Student: Potassium-40 atoms sit in a honeycomb lattice that is shaken on a circle. I am to predict how the hopping and the gap respond when the radius, the frequency, the tunnelling or the sense of rotation is changed. But the force averages to zero over a cycle. Why should anything respond?

Lecturer: Because the force enters the hopping through a phase, and a phase of zero mean can still change the mean of its exponential. Fix the model first. The atoms, of mass m, are spin-polarised and do not interact. The lattice is infinite, with one orbital per site, on-site energies +Δ on sublattice A and −Δ on sublattice B, and a matrix element −γ, with γ > 0, between nearest neighbours. The bonds from an A site are δⱼ = a(cos θⱼ, sin θⱼ), with θⱼ = 2πj/3 and j counted modulo 3. The lattice is displaced by

R(t) = ρ(−sin ωt, s cos ωt),

where s = +1 means counter-clockwise motion and s = −1 clockwise motion.

In coordinates that move with the lattice, the kinetic energy is (p − m dR/dt)²/2m, up to a function of time that we drop. The wave vector k is therefore replaced by k − (m/ħ)dR/dt. In the basis (A, B), the Bloch Hamiltonian H has the diagonal part Δσz and the upper off-diagonal element

f(k, t) = −γ Σⱼ exp[ik·δⱼ + iK cos(ωt − sθⱼ)], with K = mρωa/ħ.

The inertial force has the magnitude F = mρω², so K is also Fa/(ħω).

Student: That Hamiltonian depends on time. What does a gap even mean?

Lecturer: It means a gap between quasienergies, the eigenvalues of the static Hamiltonian H_eff that remains after a periodic change of basis. Write H(t) = Σₙ Hₙ exp(inωt) and ψ = exp(−iG)φ, with G(t) Hermitian and periodic. Then φ evolves under

H + i[G, H] − ħĠ − (iħ/2)[G, Ġ] + …

To leading order choose ħĠ = H − H₀, so that G is the sum of Hₙ exp(inωt)/(inħω) over n ≠ 0. At order 1/ω this leaves i[G, H₀] + (i/2)[G, H − H₀]. The oscillating part is absorbed into the next order of G. The first term has zero mean, and the mean of the second gives

H_eff = H₀ + Σ_(n≥1) [Hₙ, H₋ₙ]/(nħω) + O(ω⁻²). (1)

This is an expansion in γ/ħω and Δ/ħω at fixed K. We take ħω above the full width of the undriven bands, which is 6γ for Δ = 0.

Student: And for the honeycomb?

Lecturer: The Jacobi–Anger expansion, exp(iK cos x) = Σₙ iⁿJₙ(K) exp(inx), with Jₙ the Bessel functions, gives the harmonics

fₙ = −γ iⁿJₙ(K) Σⱼ exp(ik·δⱼ − insθⱼ).

The harmonic f₀ is the undriven hopping with γ replaced by γ_eff = γJ₀(K). For n ≠ 0, Hₙ has the upper element fₙ and the lower element f₋ₙ*, so

[Hₙ, H₋ₙ] = (|fₙ|² − |f₋ₙ|²)σz = 4sγ²Jₙ² sin(2πn/3) Σⱼ sin[k·(δⱼ₊₁ − δⱼ)] σz.

Inserting this in (1), we obtain through first order

H_eff = (Re f₀)σx − (Im f₀)σy + [Δ + sM g(k)]σz, (2)

where g(k) = (2/(3√3)) Σⱼ sin[k·(δⱼ₊₁ − δⱼ)] and

M = 9γ²S(K)/(ħω), S = J₁² − J₂²/2 + J₄²/4 − J₅²/5 + … (3)

The vectors δⱼ₊₁ − δⱼ join second neighbours. The drive has thus created an imaginary second-neighbour hopping of magnitude |M|/(3√3).

The three phase factors in f₀ cancel where they are spaced by 2π/3. That happens at the two valleys k = (0, 4πξ/(3√3 a)), with ξ = ±1, where g = ξ. The valley gaps are therefore 2|D_ξ|, with

D_ξ = Δ + ξsM. (4)

For Δ = 0 both equal 2|M|, and that is what I shall call the gap.

Student: Give me a starting point to change things from.

Lecturer: Assume a = 400 nm and γ/h = 300 Hz, so that all our numbers belong to this model lattice. Take m = 39.964 amu, ω/2π = 5 kHz, ρ = 125 nm, s = +1 and Δ = 0. Then 6γ/(ħω) = 0.36 and K = 0.988. In frequency units, the effective hopping is 231 Hz and the gap is 59.6 Hz.

Now predict before you calculate. First change: a larger radius at the same frequency.

Student: K grows, the phase swings further, and the mean of its exponential shrinks. So the hopping falls. But the second-neighbour term is made of two hops, so the gap should fall too.

Lecturer: The first prediction is right. The second uses the wrong hops. The commutator is built from the oscillating harmonics, and since Σₙ Jₙ² = 1 over all integers n, they gain the weight that J₀² loses. For small K,

J₀ = 1 − K²/4 + …, S = K²/4 − 9K⁴/128 + …,

so the hopping falls while the gap opens. For the sizes, define two logarithmic slopes:

λ = d ln J₀/d ln K = −KJ₁/J₀, η = d ln S/d ln K.

The series gives η → 2 as K → 0. At our starting point λ = −0.560 and η = 1.42. Each percent of extra radius takes about 0.56 % from the hopping and adds about 1.4 % to the gap.

Student: So the gap keeps growing with the radius?

Lecturer: No. J₁² levels off, and J₂² enters S with a minus sign. S passes through a maximum at K = 1.70, a radius of 215 nm. Just beyond it, a larger radius reduces the gap.

Second change: a higher frequency.

Student: That one I can read off. The commutator is divided by ω, so the gap falls.

Lecturer: What are you holding fixed?

Student: The radius. Does it matter?

Lecturer: It decides the sign. At fixed radius K is proportional to ω. For small K, S then grows as ω², which outweighs the factor 1/ω, and the gap rises in proportion to ω. At fixed force K is proportional to 1/ω, and the same argument makes the gap fall as ω⁻³. For general K, equation (3) gives

d ln M/d ln ω = η − 1 at fixed ρ,

d ln M/d ln ω = −η − 1 at fixed F.

Here these slopes are +0.415 and −2.42. The hopping has the slopes λ and −λ, so it falls in the first case and rises in the second. Your slope of −1 belongs to a third experiment, in which ρω, and hence K, is held fixed.

Student: A correction of order 1/ω that grows with ω sounds like a broken expansion.

Lecturer: The orders were counted at fixed K. Raising ω at fixed radius also changes the Hₙ, but |Jₙ| ≤ 1 bounds each |fₙ| by 3γ, so the ratios |fₙ|/ħω stay below a bound that falls with ω. The growth also comes to an end. The slope η drops through 1 at K = 1.26, which our radius reaches at 6.40 kHz, and there the response of the gap changes sign.

Compare the three experiments, at fixed radius, at fixed force and at fixed K, in the plot of the gap from (3) against frequency, with γ/h = 300 Hz and Δ = 0. The curves cross at our starting point, 5 kHz, where ρ = 125 nm and K = 0.988. From there the gap falls as 1/ω at fixed K and faster at fixed force, while at fixed radius it first rises to a broad maximum at 6.40 kHz.

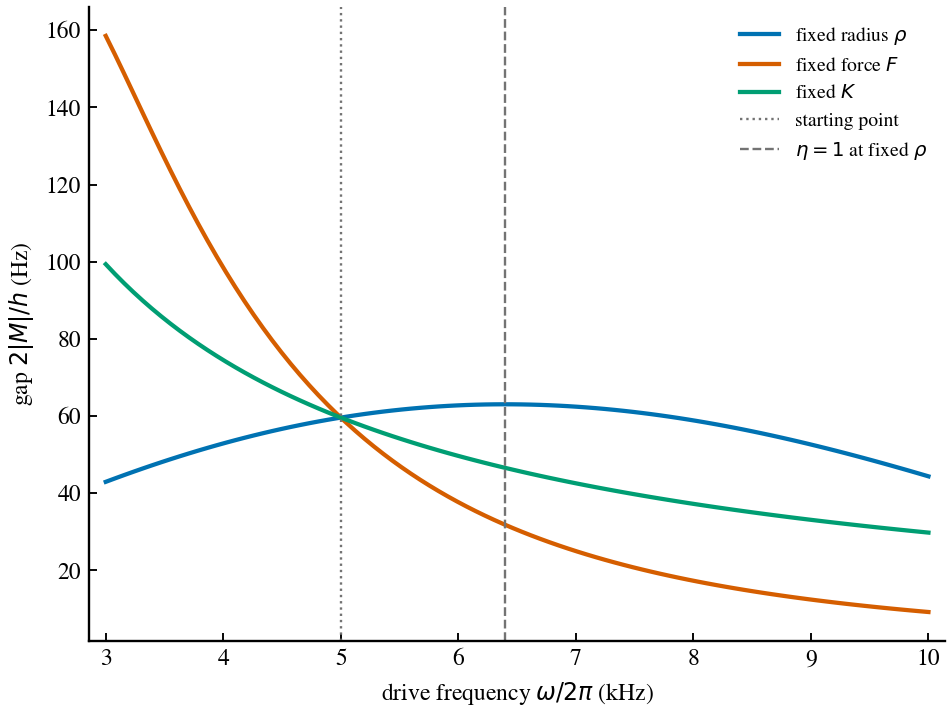

Third change: weaker tunnelling, with the same geometry and drive.

Student: K does not contain γ. The effective hopping is linear in γ and the gap is quadratic, so both fall, and for a small change the gap falls by twice the fraction.

Lecturer: Yes. Now calculate with steps of 10 %. The linear estimate is the slope times the step. The other entries come from γJ₀(K) and from (3) at the new parameters.

Change | new K | hopping | gap, linear estimate | gap from (3)
Radius up | 1.09 | -5.8 % | +14.2 % | +13.7 %
Frequency up, fixed radius | 1.09 | -5.8 % | +4.2 % | +3.4 %
Frequency up, fixed force | 0.899 | +4.9 % | -24.2 % | -21.0 %
Tunnelling down | 0.988 | -10.0 % | -20.0 % | -19.0 %

Every sign agrees with the reasoning.

Student: Both gap columns rest on the same truncated series, and the drive quantum is less than three bandwidths. The terms you dropped could spoil the small entry in the second row.

Lecturer: Then solve the problem without the series. Put ψ = exp(−iεt/ħ) Σₗ ψₗ exp(ilωt) into the Schrödinger equation. This gives the Floquet eigenvalue problem

εψₗ = lħωψₗ + Σₙ Hₙψₗ₋ₙ.

Diagonalise it at a valley, keeping |l| ≤ 10, and take the splitting of the two quasienergies nearest zero. At the starting point it is 59.3 Hz, which is 0.61 % below the value from (3). The four changes, in the order of the table, come out as +13.6 %, +3.4 %, -20.8 % and -18.9 %. Each lies within half a percentage point of the prediction from (3).

Student: Fourth change, then: reverse the rotation. K stays the same, so the hopping and the gap stay the same. I predict no response.

Lecturer: Those two do not respond, but both D_ξ change sign, and that reverses the Chern number. Write (2) as d·σ, let u = d/|d|, and take the Chern number of the lower band with the convention

C = (1/4π) ∫ u·(∂u/∂kx × ∂u/∂ky) d²k,

integrated over the Brillouin zone. This counts the points at which u reaches the north pole, each with the sign of its Jacobian. For γ_eff ≠ 0, those points are the valleys with D_ξ > 0. At a small distance q from a valley,

f₀ ≈ −(3i/2)γ_eff a(qx + iξqy),

so the Jacobian of the first two components of d is −ξ(3γ_eff a/2)². Hence

C = (sgn D₋ − sgn D₊)/2.

With Δ = 0 and M > 0 this is C = −s. Reversing the rotation takes C from −1 to +1.

Student: Can I make the reversal visible in the gaps?

Lecturer: Yes, by a fifth change: switch on Δ. By (4), the offset enters both valleys with the same sign, while the drive enters them with opposite signs. For 0 < Δ < M, one gap therefore grows by 2Δ and the other shrinks by 2Δ. With Δ/h = 10 Hz and s = +1, the gap is 79.6 Hz at ξ = +1 and 39.6 Hz at ξ = −1. Reversing the rotation exchanges the two. The smaller gap closes at Δ/h = M/h = 29.8 Hz. For a larger offset both D_ξ are positive and C = 0.

Student: One last change. Go back to Δ = 0 and raise the radius until J₀ vanishes. The hopping is gone, so the atoms must stop spreading.

Lecturer: In a chain they do. For a chain along x with spacing a, the same drive gives

H(k, t) = −2γ cos(ka + K cos ωt).

For each k this is a number, so the Hamiltonians at different times commute. The evolution over one period T = 2π/ω is then exp(−iH₀T/ħ), with H₀ = −2γJ₀(K) cos ka and no correction at any order. At a zero of J₀ this operator is the identity, and every wave packet returns to itself after each period. That is dynamical localisation. It first occurs at K = 2.405, which for our mass, spacing and frequency means ρ = 304 nm. For a charge e in a field of amplitude E, the force F = eE gives the same condition with K = eEa/(ħω).

Student: The honeycomb has the same J₀ on all three bonds. Why should it be different?

Lecturer: Because its Hamiltonians at different times do not commute. At that radius f₀ vanishes for every k, but S = 0.177, and (2) becomes sM g(k)σz. A second-neighbour hopping of 5.53 Hz survives. The valley splitting is 57.4 Hz from (3) and 57.0 Hz from the Floquet eigenvalue problem, so the evolution over a period is not the identity. The energies ±M g(k) run from zero at k = 0 to ±M at the valleys. Their group velocity is not zero, and under (2) a wave packet goes on spreading within each sublattice.

Student: And just past that radius γ_eff is negative. Does that reverse the Chern number of the first-order Hamiltonian (2)?

Lecturer: Not in (2). Its Jacobian contains the square of γ_eff, and S is positive on both sides of the zero. The bands of (2) touch at the zero itself, where their Chern number is undefined, and they separate again with the same value, C = −s.